## Solution: the non-reactive wall in the slit transmission law

**Premises.** A slit has height $w$, length $L\gg w$ and infinite transverse extent. Molecules enter at $x=0$ with a cosine distribution, do not collide with each other, and leave each wall diffusely. Both ends are open. The assumption examined is that no molecule reacts at the walls.

**1. Result without reaction.** Integrating the cosine law over the transverse direction gives the density of hops $s$ along the depth,

$$p(s)=\frac{w^2}{2(w^2+s^2)^{3/2}}.$$

Its second moment, cut off at $|s|=L$, is

$$M=w^2\left[\operatorname{arsinh}\frac Lw-\frac{L}{\sqrt{L^2+w^2}}\right]\simeq w^2\left[\ln\frac{2L}{w}-1\right],$$

so $M\simeq w^2\ln(L/w)$ at leading logarithmic order.

Let $u(x)$ be the probability that a molecule leaving the wall at $x$ exits at $L$ in the non-reactive slit. At leading order the hop balance is $(M/2)\,u''=0$. The hops have zero mean, so a molecule starting a fixed multiple of $w$ from an end leaves through that end with probability tending to 1 as $L/w\to\infty$. Hence $u\simeq x/L$.

For an incident flux $\nu_0$ per area, reciprocity gives the wall flux $\nu_0(1-u)$. The two walls together carry the flow $M\nu_0/L$ per transverse width. Dividing by the inflow $\nu_0w$ gives

$$T_0\simeq\frac wL\ln\frac Lw .$$

**2. Where the assumption enters.** It conserves the flow along the slit and sets the right side of the hop balance to zero. Now let each wall hit consume the molecule with a constant probability $\beta$, independent of coverage. If $P_N$ is the non-reactive probability of transmission after exactly $N$ hits, then

$$T_\beta=\sum_N P_N(1-\beta)^N=T_0-\beta S+O(\beta^2),\qquad S=\sum_N N P_N .$$

**3. First correction.** Per entering molecule, the density of hits on both walls is $(2/w)(1-u)$. A molecule leaving such a hit is transmitted with probability $u$. Therefore

$$S=\frac2w\int_0^L u(1-u)\,dx\simeq\frac{L}{3w},$$

$$\boxed{T_\beta\simeq\frac wL\ln\frac Lw-\frac{\beta L}{3w}},\qquad
\frac{T_0-T_\beta}{T_0}\simeq\frac{\beta (L/w)^2}{3\ln(L/w)} .$$

The loss per hit is multiplied by the mean number of hits of a transmitted molecule, which grows as $(L/w)^2/\ln(L/w)$.

**4. Size in the cavity.** A PillarHall-type cavity with $w$ = 100 nm and $L/w$ = 5000 is modelled as a slit with an open far end, of length 500 µm. The values below are at leading logarithmic order.

| Quantity | Value |
|---|---|
| $T_0$ | 0.0017 |
| Mean hits of a transmitted molecule, $S/T_0$ | 9.8 × 10⁵ |
| Assumed reaction probability $\beta$ | 10⁻⁸ |
| Reduction $\beta S$ | 1.7 × 10⁻⁵ |
| Relative reduction | 0.98 % |

The first-order reduction equals $T_0$ itself at

$$\beta_*=3\left(\frac wL\right)^2\ln\frac Lw,$$

which is 1.0 × 10⁻⁶ here. Since $(1-\beta)^N\ge1-\beta N$, the first-order term bounds the loss from above. The non-reactive law therefore holds in this model for $\beta\ll\beta_*$; at $\beta\ge\beta_*$ the first-order expression is no longer positive and does not determine the transmission.

The relative transmission $T_\beta/T_0$ is plotted against $\beta$ at fixed $L/w$ = 5000, both to first order and from the leading-order hop balance with loss, $(M/2)\,u''=\beta u$, which gives $T_\beta/T_0\simeq q/\sinh q$ with $q=(L/w)\sqrt{2\beta/\ln(L/w)}$. The two curves merge for $\beta\ll\beta_*$, and the first-order line lies below the other as $\beta$ grows. At $\beta_*$ it reaches zero, while the hop balance with loss still gives a relative transmission of 0.43.

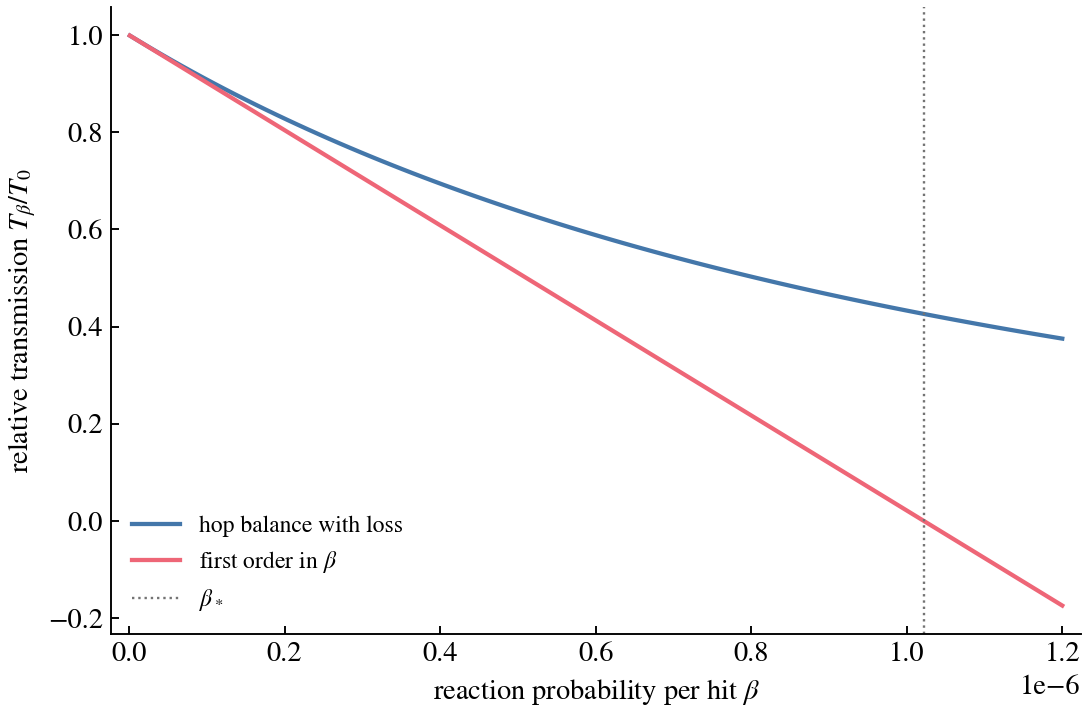

